Semi-elliptic spreading of a zinc delta layer

A thin sheet of zinc in GaAs holds Q zinc atoms per unit area. The sheet lies at x = 0 in a layer that extends to infinity on both sides. Its diffusivity grows as the square of the zinc concentration. The aim is to find the whole profile C(x,t) at every later time t, in two ways.

THE MODEL AND ITS CONVENTIONS

C is the number of zinc atoms per unit volume, and x is the distance from the original sheet, counted positive on one side and negative on the other. Each zinc atom is an ionised acceptor, and the material is extrinsic: the hole concentration p equals C. The effective diffusivity, with any drift in the built-in field included, is taken as k p², so

D = k C²,

where k is constant at fixed temperature. The model applies this law at every concentration down to C = 0. The flux is J = −D ∂C/∂x, no zinc is gained or lost, and therefore

∂C/∂t = ∂/∂x (k C² ∂C/∂x) = (k/3) ∂²(C³)/∂x².   (1)

At t = 0 all the zinc sits in the sheet: C = Q δ(x), with δ the Dirac delta function. For t > 0 the dose condition is

∫ C dx = Q.   (2)

A solution here means a nonnegative weak solution, continuous for t > 0. "Weak" means that C may have a kink or a vertical tangent at an edge, provided that zinc is conserved across it. The uniqueness theorem for the porous-medium equation, which is the name of equation (1), says that one such solution starts from a point source of finite dose Q. Both routes use this theorem, at different places.

The result to be derived is

C(x,t) = C₀ √(1 − x²/x_f²) for |x| < x_f, and C = 0 for |x| ≥ x_f,

x_f = 2 (Q/π)^(1/2) (k t)^(1/4),   C₀ = 2Q/(π x_f).

Plotted against x, this is the upper half of an ellipse. Note that x_f is the half-width, measured from the centre to one edge.

ROUTE 1: SCALING, THEN AN ORDINARY DIFFERENTIAL EQUATION

Step 1. Stretch the solution.

Take the solution C(x,t) and a positive number λ, and build a new function

C_λ(x,t) = λ C(λx, λⁿt).

The factor λ in front keeps the dose at Q, because the profile becomes λ times taller and λ times narrower.

Stop and predict: which power n makes C_λ a solution of (1) as well?

Answer: the time derivative brings out λ^(1+n). On the right, C³ brings λ³ and the two x derivatives bring λ², together λ⁵. Hence n = 4.

The new function has the same dose and starts from the same sheet. By uniqueness it is the same function:

λ C(λx, λ⁴t) = C(x,t) for every λ > 0.

Pick a fixed reference time t₀ and set λ = (t₀/t)^(1/4). Then

C(x,t) = t^(−1/4) F(η),   η = x t^(−1/4),

with F(η) = t₀^(1/4) C(η t₀^(1/4), t₀). The profile keeps its shape. Its width grows as t^(1/4) and its height falls as t^(−1/4).

Step 2. Find the equation for the shape.

Let a prime denote d/dη. The two sides of (1) become

∂C/∂t = −(1/4) t^(−5/4) (F + ηF′) = −(1/4) t^(−5/4) (ηF)′,

∂/∂x (k C² ∂C/∂x) = t^(−5/4) (k F² F′)′.

The powers of t cancel, and what remains is a total derivative:

(k F² F′ + ηF/4)′ = 0.

So the bracket is a constant B.

Stop and predict: what is B? Look at the symmetry of the problem.

Answer: the mirror image C(−x,t) solves (1) from the same sheet, so uniqueness makes F even. Then F²F′ and ηF are both odd. A constant that is odd is zero, so B = 0 and

F (k F F′ + η/4) = 0.   (3)

Step 3. Integrate.

Where F > 0, the second factor in (3) vanishes. Since F F′ = (F²)′/2,

(F²)′ = −η/(2k),   F² = A − η²/(4k).

Stop and predict: could there be a second patch of zinc, separated from the centre by a gap?

Answer: no. Suppose a patch on the side η > 0 began at some η₁ ≥ 0 with F(η₁) = 0. Inside the patch F² falls as η increases, so it would be negative just beyond η₁, which is impossible. The mirror argument covers η < 0. Since Q > 0, there is one patch, and it contains the centre.

The patch ends where F² reaches zero, at η = ±η_f with A = η_f²/(4k). Therefore

F = √(η_f² − η²)/(2√k) for |η| < η_f, and F = 0 beyond.

Step 4. Use the dose.

The integral of √(η_f² − η²) from −η_f to η_f is the area of a half disc, πη_f²/2. Condition (2) gives

Q = ∫ F dη = π η_f²/(4√k),   η_f² = 4Q√k/π.

Return to x by x_f = η_f t^(1/4):

x_f² = 4Q √(k t)/π,   x_f = 2 (Q/π)^(1/2) (k t)^(1/4).

In the original variables the profile is C = √(x_f² − x²)/(2√(k t)), so its peak is C₀ = x_f/(2√(k t)). The relation for x_f² gives 2√(k t) = πx_f²/(2Q), and hence C₀ = 2Q/(πx_f). This completes the first route.

ROUTE 2: A PARABOLA THAT REMAINS A PARABOLA

This route uses no stretching and presupposes no power of time. It changes the unknown from C to its square, and the powers of time come out of two rate equations.

Step 1. Change the unknown.

Let P = C². Multiply (1) by 2C and use C² ∂C/∂x = (C/2) ∂P/∂x:

∂P/∂t = k C ∂/∂x (C ∂P/∂x).

Expand the derivative, with C ∂C/∂x = (1/2) ∂P/∂x:

∂P/∂t = k P ∂²P/∂x² + (k/2)(∂P/∂x)².   (4)

Stop and predict: insert a polynomial of degree 2 in x for P. What is the highest power of x on the right of (4)?

Answer: P ∂²P/∂x² has degree 2 + 0 = 2, and (∂P/∂x)² has degree 1 + 1 = 2. The right side is again a polynomial of degree at most 2, so a parabola can evolve as a parabola.

Step 2. Turn the partial differential equation into two rate equations.

The initial sheet is symmetric, so try

P = a(t) − b(t) x²,   a > 0, b > 0,

inside the zinc region, and P = 0 outside. Then ∂P/∂x = −2bx and ∂²P/∂x² = −2b. Equation (4) becomes

da/dt − x² db/dt = −2kab + 4kb² x².

Stop and predict: match the powers of x. What are the two rate equations?

Answer:

da/dt = −2kab,   db/dt = −4kb².   (5)

Step 3. Check the edges.

P vanishes at x = ±x_f with x_f² = a/b. Inside, the flux is

J = −k C² ∂C/∂x = −(k/2) C ∂P/∂x = k b x C.

At each edge C goes to zero, so J goes to zero too. Both C and J join continuously to the empty region outside. No zinc piles up at the edge and none is lost there, so the joined profile is a weak solution of (1).

The edge must also move at the velocity of the zinc that reaches it. That velocity is J/C = kbx, or kbx_f at the edge. From (5),

d(x_f²)/dt = d(a/b)/dt = −2ka + 4ka = 2ka = 2kb x_f²,

so dx_f/dt = kbx_f, as required.

Step 4. Fix the two constants of integration.

The dose is the area under √(a − bx²):

Q = ∫ √(a − bx²) dx = πa/(2√b).

The rate equations keep a/√b constant, since da/dt divided by a is −2kb and db/dt divided by b is −4kb. Thus

a = 2Q√b/π,   x_f² = a/b = 2Q/(π√b).

The second equation in (5) integrates to 1/b = 4kt + constant.

Stop and predict: what does the initial sheet say about this constant?

Answer: the sheet has zero width at t = 0. The expression for x_f² then requires 1/b → 0, so the constant is zero and

b = 1/(4kt).

Insert b:

x_f² = (2Q/π) · 2√(k t) = 4Q√(k t)/π.

The peak is C₀ = √a, and Q = πa/(2√b) = πC₀x_f/2, because √b = √a/x_f. Hence C₀ = 2Q/(πx_f). As t → 0 the full dose Q is confined to an interval that shrinks to zero, so this solution starts from Q δ(x). By uniqueness it is the required profile, in agreement with Route 1.

WHY A QUARTER POWER

Stop and predict: does the diffusivity at the centre rise, fall or stay constant as the layer spreads?

Answer: it falls, because the peak falls. From C₀ = x_f/(2√(k t)), the central diffusivity D₀ = kC₀² obeys

D₀ t = x_f²/4,   x_f = 2√(D₀ t).

The form √(D₀t) looks like ordinary diffusion, but D₀ itself falls as t^(−1/2). The product D₀t grows as t^(1/2), and its root as t^(1/4).

Compare a constant D. The equation ∂C/∂t = D ∂²C/∂x² is preserved by λC(λx, λ²t), so the argument of Route 1 gives a width that grows as t^(1/2). If the time is multiplied by 16, the width of a constant-D profile is multiplied by 4, and that of the semi-ellipse by 2.

The edges are sharp in a definite sense. Near x_f the slope ∂C/∂x tends to minus infinity, while the flux kbxC tends to zero. The vanishing diffusivity outweighs the diverging slope.

A WORKED CASE

Consider a model GaAs layer at 650 °C with a zinc sheet of Q = 10¹³ cm⁻². Assume a diffusivity of 10⁻¹⁴ cm²/s at an assumed reference concentration of 10¹⁹ cm⁻³. Temperature enters through this assumed diffusivity, and the numbers below belong to the model. The coefficient is

k = (reference diffusivity)/(reference concentration)² = 1.00 × 10⁻⁵² cm⁸/s.

The formulas for x_f and C₀ give:

t = 900 s: half-width 19.5 nm, peak 3.26 × 10¹⁸ cm⁻³
t = 3600 s: half-width 27.6 nm, peak 2.30 × 10¹⁸ cm⁻³
t = 14400 s: half-width 39.1 nm, peak 1.63 × 10¹⁸ cm⁻³

From the first line to the last the time grows 16 times, the half-width doubles and the peak halves. At the first time the central diffusivity is 1.06 × 10⁻¹⁵ cm²/s, and 2√(D₀t) returns the half-width of 19.5 nm.

The parabola of Route 2 becomes lower and wider but stays a parabola, and it meets zero at a definite edge on each side. The figure shows C² against x at the three times, divided by its central value at 900 s, with Q = 10¹³ cm⁻² and k = 1.00 × 10⁻⁵² cm⁸/s held fixed. The square root of each parabola is the semi-elliptic concentration profile, with the same edges at ±x_f.

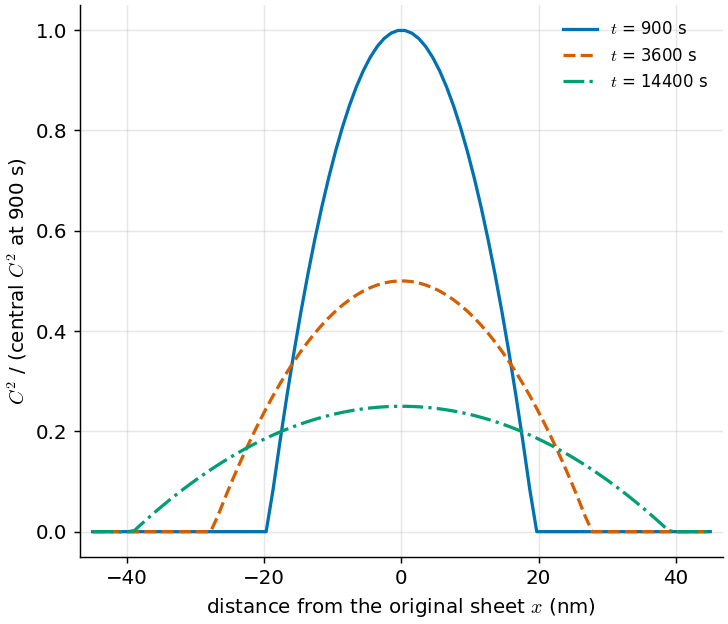

Stop and predict: what is the full width at half of the peak concentration?

Answer: set √(1 − x²/x_f²) = 1/2. Then x = ±(√3/2)x_f, and the full width at half maximum is √3 x_f. At the first time this is 33.9 nm.

WHAT EACH ROUTE ASSUMES

Both routes assume an infinite uniform layer, a sheet of zero initial thickness, a conserved dose, constant temperature, and D = kC² at every concentration down to zero. Both work with nonnegative weak solutions that are continuous for t > 0.

Route 1 assumes at the outset that the solution exists and is unique. From that it derives the fixed shape, the mirror symmetry and the powers of time. It does not guess the form of the profile: the semi-ellipse follows by integration.

Route 2 assumes a trial form, a parabola for C² inside two moving edges. It proves by substitution and by the edge conditions that this form is a solution, so existence is shown by construction. The powers of time follow from the rate equations. Uniqueness enters at the end, to establish that no other profile grows from the same sheet.